\section*{Facet undercooling and the constant prefactor}

A (111) facet sits at the centre of a silicon crystal pulled from the melt along [111]. The facet is perpendicular to the pull axis and keeps a fixed height in the furnace, so its growth rate $V$ equals the pull rate, here 1 mm/min. Under polynuclear growth with a constant prefactor $V_0$, the undercooling $\Delta T$ at the facet centre varies as $1/\ln(V_0/V)$. This guide locates the step that needs a constant $V_0$, then lets $V_0$ vary with $\Delta T$ and derives the first correction.

\subsection*{Step 1: the logarithmic law}

Let $b$ be the step free energy per unit length, taken as isotropic, $h$ the height of one layer, $L$ the latent heat per unit volume, $T_m$ the melting temperature and $k$ Boltzmann's constant. To leading order in $\Delta T/T_m$, solidification releases the free energy $L\,\Delta T/T_m$ per unit volume. A circular island of radius $r$ then costs
\begin{equation}
W(r)=2\pi r b-\pi r^2 h\,\frac{L\,\Delta T}{T_m}.
\end{equation}

\textbf{Predict:} how does the height of the barrier depend on $\Delta T$?

Setting $dW/dr=0$ gives the critical radius $r^*=bT_m/(hL\,\Delta T)$, and therefore
\begin{equation}
W^*=\frac{\pi b^2T_m}{hL\,\Delta T}.
\end{equation}
The barrier is inversely proportional to the undercooling. In polynuclear growth many islands nucleate, spread and merge in each layer, and the growth rate carries one third of the nucleation exponent, as Step 3 shows. With $T_m$ used for the temperature in the exponent,
\begin{equation}
V=V_0\exp\!\left(-\frac{W^*}{3kT_m}\right)=V_0\,e^{-B/\Delta T},
\qquad B=\frac{\pi b^2}{3khL}.
\end{equation}
If $V_0$ is constant, taking the logarithm isolates $\Delta T$:
\begin{equation}
\Delta T_0=\frac{B}{\Lambda},\qquad \Lambda=\ln\frac{V_0}{V}.
\end{equation}
The subscript 0 on $\Delta T$ marks the constant-prefactor result.

\subsection*{Step 2: from undercooling to width}

Let the melting isotherm be a spherical cap of radius $R$, convex toward the melt, in an axial gradient $G$ that the facet leaves unchanged. The edge of the facet lies on this isotherm. The facet plane cuts off the cap, so its centre lies on the colder side by the cap height.

\textbf{Predict:} if the undercooling doubles, does the width double?

For a facet of width $w\ll R$ the cap height is
\begin{equation}
R-\sqrt{R^2-\frac{w^2}{4}}\simeq\frac{w^2}{8R}.
\end{equation}
Multiplying by $G$ gives $\Delta T=Gw^2/(8R)$, so
\begin{equation}
w=\sqrt{\frac{8R\,\Delta T}{G}},\qquad
w_0=\sqrt{\frac{8\pi Rb^2}{3khLG\,\ln(V_0/V)}}.
\end{equation}
Doubling the undercooling multiplies the width by $\sqrt2$. A small relative change in $\Delta T$ thus produces half that relative change in $w$.

\subsection*{Step 3: what the prefactor contains}

The constant $V_0$ was used when the logarithm was inverted: $\Delta T$ was taken to appear in the exponent alone. To test this, build the prefactor from its parts.

Let $J$ be the nucleation rate per unit area and $v$ the speed of a step. Suppose that islands merge when they are much larger than $r^*$ and much smaller than the facet. Neither length then sets the layer rate, which must be formed from $J$ and $v$. The combination with the dimension of inverse time is $(Jv^2)^{1/3}$, so
\begin{equation}
V=C\,h\,(Jv^2)^{1/3},
\end{equation}
where $C$ is a pure number. The cube root supplies the factor 3 in the exponent of Step 1.

\textbf{Predict:} which of $J$ and $v$ depends on $\Delta T$ outside the exponential?

Both do. For the step speed, assume linear kinetics: $v\propto\Delta T$. For $J$, count the atoms in an island. Let $a$ be the layer area per atom and $\Delta\mu=ahL\,\Delta T/T_m$ the free energy released per atom. An island of $n$ atoms costs
\begin{equation}
W(n)=2b\sqrt{\pi an}-n\,\Delta\mu,
\qquad n^*=\frac{\pi ab^2}{\Delta\mu^2}.
\end{equation}
Classical nucleation theory gives $J=NZf^*e^{-W^*/kT_m}$, with a constant site density $N$, the rate $f^*$ at which atoms join the critical island, and the Zeldovich factor
\begin{equation}
Z=\sqrt{\frac{-W''(n^*)}{2\pi kT_m}}
=\frac{\Delta\mu^{3/2}}{2\pi b\sqrt{akT_m}}.
\end{equation}
Atoms join along the perimeter at a constant rate per unit length, so $f^*\propto r^*\propto1/\Delta\mu$. The product $Zf^*$ therefore varies as $\Delta T^{1/2}$. Together with $v^2\propto\Delta T^2$, this gives
\begin{equation}
V_0(\Delta T)\propto\left(\Delta T^{1/2}\,\Delta T^{2}\right)^{1/3}
=\Delta T^{\,p},\qquad p=\frac56 .
\end{equation}
The constant-prefactor law corresponds to $p=0$.

\subsection*{Step 4: compare the laws fairly}

A varying prefactor needs a reference point. Let $V_0$ denote its value at the calibration pull rate $V_c$, where the undercooling is $\Delta T_c$. Define
\begin{equation}
\Lambda_c=\ln\frac{V_0}{V_c},\qquad \Delta T_c=\frac{B}{\Lambda_c}.
\end{equation}
The growth law with the varying prefactor is
\begin{equation}
V=V_0\left(\frac{\Delta T}{\Delta T_c}\right)^{p}e^{-B/\Delta T}.
\end{equation}
It agrees with the constant-prefactor law at $V=V_c$ for every $p$.

\textbf{Predict:} when the crystal is pulled faster than $V_c$, does the varying prefactor raise or lower the required undercooling?

Faster growth needs a larger $\Delta T$, which now also raises the prefactor. Part of the extra speed comes from there, so the required undercooling is lower. To find by how much, put $x=B/\Delta T$ and take logarithms:
\begin{equation}
x=\Lambda+p\ln\frac{\Lambda_c}{x}.
\end{equation}
At zeroth order in $p$, $x=\Lambda$. Inserting this value on the right gives the first-order result $x\simeq\Lambda+p\ln(\Lambda_c/\Lambda)$. Expanding $\Delta T=B/x$ to the same order yields
\begin{equation}
\Delta T_1=\Delta T_0\,(1-\varepsilon),\qquad
\varepsilon=\frac{p}{\Lambda}\ln\frac{\Lambda_c}{\Lambda}.
\end{equation}
The width follows from Step 2:
\begin{equation}
w_1=w_0\left(1-\frac{\varepsilon}{2}\right).
\end{equation}
The equation for $x$ also has a closed solution in terms of the Lambert function $\mathcal W$, defined by $\mathcal W(z)e^{\mathcal W(z)}=z$:
\begin{equation}
x=p\,\mathcal W\!\left(\frac{\Lambda_c}{p}\,e^{\Lambda/p}\right).
\end{equation}
This solution retains all orders in $p$ and serves as a check on the first.

\subsection*{Step 5: the size at the stated pull rate}

Take a model (111) facet with these assumed parameters: $b=$ 2.5 × 10⁻¹¹ J/m, $h=$ 0.3 nm, $L=$ 4 × 10⁹ J/m$^3$ and $V_0=$ 0.5 m/s. The isotherm has an assumed radius $R=$ 0.5 m and the gradient an assumed value $G=$ 5 K/mm. The calibration rate is $V_c=$ 0.1 mm/min. The results below belong to this model.

The temperature scale is $B=$ 39.5 K, and the two logarithms are $\Lambda=$ 10.3 and $\Lambda_c=$ 12.6.

\textbf{Predict:} estimate $\varepsilon$ from these logarithms before reading the table.

\begin{center}
\begin{tabular}{lcc}
Prefactor & $\Delta T$ (K) & $w$ (mm)\\
\hline
constant & 3.832 & 55.37\\
varying, first order in $p$ & 3.770 & 54.92\\
varying, all orders in $p$ & 3.775 & 54.96
\end{tabular}
\end{center}

The first correction lowers the undercooling by 1.6\% and the width by 0.81\%. The higher orders in $p$ return 0.14\% of $\Delta T_0$.

\subsection*{Step 6: the effect on the pull-rate dependence}

The law describes how undercooling changes with pull rate, so the correction should also be compared with that change.

\textbf{Predict:} is the correction a larger fraction of the rise $\Delta T_0-\Delta T_c$ than of $\Delta T_0$ itself?

Let $q=\ln(V/V_c)=\Lambda_c-\Lambda$. The constant-prefactor rise is
\begin{equation}
\Delta T_0-\Delta T_c=B\left(\frac1\Lambda-\frac1{\Lambda_c}\right)
=\Delta T_0\,\frac{q}{\Lambda_c}.
\end{equation}
The fraction of this rise removed at first order is therefore
\begin{equation}
\varphi=\frac{\Delta T_0-\Delta T_1}{\Delta T_0-\Delta T_c}
=\varepsilon\,\frac{\Lambda_c}{q}
=\frac{p\,\Lambda_c}{\Lambda q}\ln\frac{\Lambda_c}{\Lambda}.
\end{equation}
For $V_c<V<V_0$ the factor $\Lambda_c/q$ exceeds 1, so the fraction of the rise is the larger one. In the model the constant-prefactor rise is 0.700 K, and the correction removes 8.9\% of it. As $V$ approaches $V_c$, $\varepsilon$ vanishes but $\varphi$ tends to $p/\Lambda$: the two curves meet with different slopes.

The slope can be found without expanding in $p$. Differentiating the logarithm of the growth law gives
\begin{equation}
\frac{d\ln V}{d\ln\Delta T}=\frac{B}{\Delta T}+p,
\qquad
\frac{d\ln\Delta T}{d\ln V}=\frac{1}{B/\Delta T+p}.
\end{equation}
At 1 mm/min this sensitivity is 0.0970 for the constant prefactor and 0.0885 for the varying one. The corresponding sensitivities of the facet width are half as large, 0.0485 and 0.0443.

\subsection*{Check yourself}

Now pull at 0.05 mm/min, below the calibration rate. What is the sign of the correction?

Here $\Lambda>\Lambda_c$, so $\ln(\Lambda_c/\Lambda)$ and $\varepsilon$ are negative. The varying prefactor raises the required undercooling, by 0.34\% at first order. The smaller undercooling has reduced the prefactor, and the exponential must make up the loss. A constant $V_0$ calibrated at $V_c$ thus underestimates facet undercooling and width below $V_c$, and overestimates both above it.

How far does the constant-prefactor law stray as the pull rate moves away from $V_c$? The plot shows the undercooling with the varying prefactor divided by $\Delta T_0$, at first order and to all orders in $p$, with $V_0=$ 0.5 m/s and $V_c=$ 0.1 mm/min held fixed. Both curves pass through 1 at $V_c$, lying above it for slower pulling and below it for faster pulling, where the first-order result increasingly overstates the reduction.

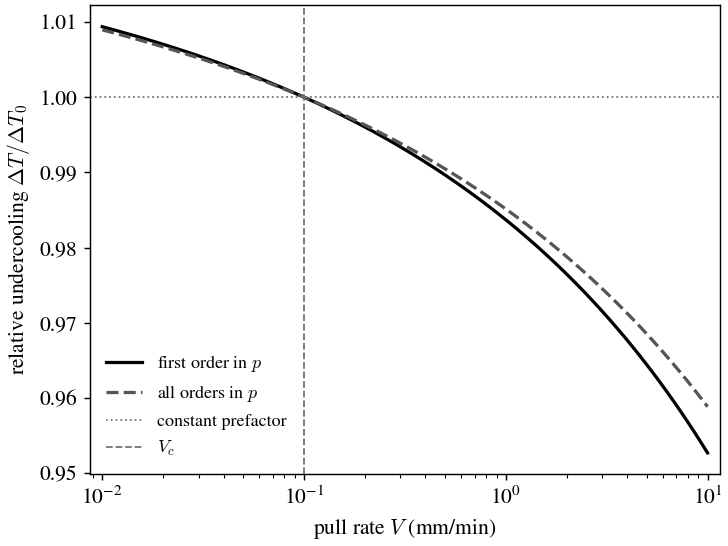

